Q: Does KKR-CPA survive short-range order in a Cu-Zn wiring alloy?

I treat a copper wiring line alloyed with zinc (α phase, fcc) as a random muffin-tin alloy and solve

τ_c = BZ average of [t_c⁻¹ − G(k,E)]⁻¹
Σ_a x_a τ_a = τ_c, with τ_a = [1 + τ_c(t_a⁻¹ − t_c⁻¹)]⁻¹ τ_c

Where does this use the independence of neighbouring sites, and what changes if Zn atoms avoid each other?

A: Independence removes the pair term of the multiple-scattering series. Short-range order brings it back.

WHERE IT ENTERS

Let τ̂ be the scattering-path matrix of the CPA medium, with site-diagonal block τ_c. Put D_a = t_a⁻¹ − t_c⁻¹ and X_a = −D_a(1 + τ_c D_a)⁻¹. Then τ_a = τ_c + τ_c X_a τ_c, so your second equation says Σ_a x_a X_a = 0. For the whole alloy,

τ = τ̂ + τ̂Tτ̂, T = Σ_i X_i + Σ_{i≠j} X_i τ̂_ij X_j + …

The first term averages to zero by the CPA condition. The second does so if sites are independent, because then ⟨X_i τ̂_ij X_j⟩ = ⟨X_i⟩τ̂_ij⟨X_j⟩ = 0.

THE FIRST CORRECTION

Let nearest neighbours have the Warren-Cowley parameter w: an ordered pair is Cu-Zn with probability x_Cu x_Zn(1 − w). Leave more distant pairs uncorrelated. With ΔX = X_Cu − X_Zn,

⟨X_i τ̂_ij X_j⟩ = w x_Cu x_Zn ΔX τ̂_ij ΔX

for neighbours. Take one scattering channel, so that τ̂_ij = τ̂₁ for every nearest-neighbour pair. To second order in X, t_c⁻¹ is replaced by t_c⁻¹ − Σ(k), where

Σ(k) = w x_Cu x_Zn (ΔX)² τ̂₁ F(k), F(k) = Σ_R exp(−ik·R)

and R runs over the 12 neighbours.

Now let d = t_Cu⁻¹ − t_Zn⁻¹ be small. Then ΔX = −d to first order, and the CPA equation gives t_c⁻¹ = Σ_a x_a t_a⁻¹ − x_Cu x_Zn d² τ_c to second order. Together,

effective t⁻¹ = Σ_a x_a t_a⁻¹ − x_Cu x_Zn d² [τ_c + w F(k) τ̂₁]

The bracket's imaginary part sets the disorder damping. At real E, d and t_a⁻¹ − G(k,E) are real, so for weak disorder Im τ̂(k) is concentrated on the constant-energy surface. If that surface is a sphere of radius k_F with isotropic weight, Im τ̂₁/Im τ_c = sin(k_F R)/(k_F R). Averaging F(k) over the same sphere gives 12 sin(k_F R)/(k_F R). Hence

relative change of damping = 12 w [sin(k_F R)/(k_F R)]²

SIZE FOR α Cu-Zn

Take a Zn fraction of 0.3. As a model, assume free electrons, 1 per Cu and 2 per Zn, and w = −0.1. With Z electrons per atom and cube edge a, k_F a = (12π²Z)^(1/3) and R = a/√2, so the lattice constant drops out:

Z = 1.30
k_F R = 3.79
relative change = −3.0 %

In this model, Zn avoidance lowers the Fermi-surface average of the damping by 3.0 %. The change is linear in w, and clustering (w > 0) reverses its sign.

The relative change of damping, 12 w [sin(k_F R)/(k_F R)]², is plotted against the Zn fraction for w = −0.1 and w = 0.1, with 1 electron per Cu and 2 per Zn held fixed. Over the range shown, both curves move away from the independent-site value of zero as Zn is added, downwards for Zn avoidance and upwards for clustering.

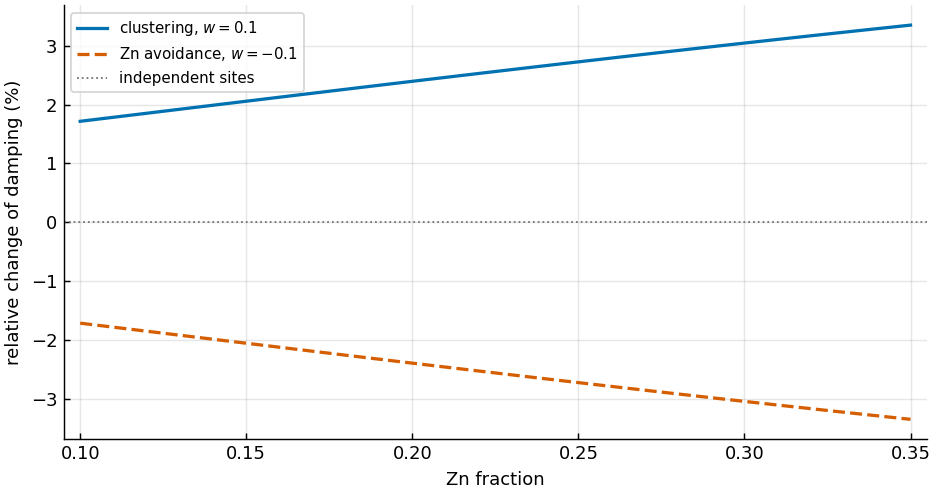

For LMTO-CPA, replace t⁻¹ by P, G by S and τ by g; under the same premises the derivation is unchanged.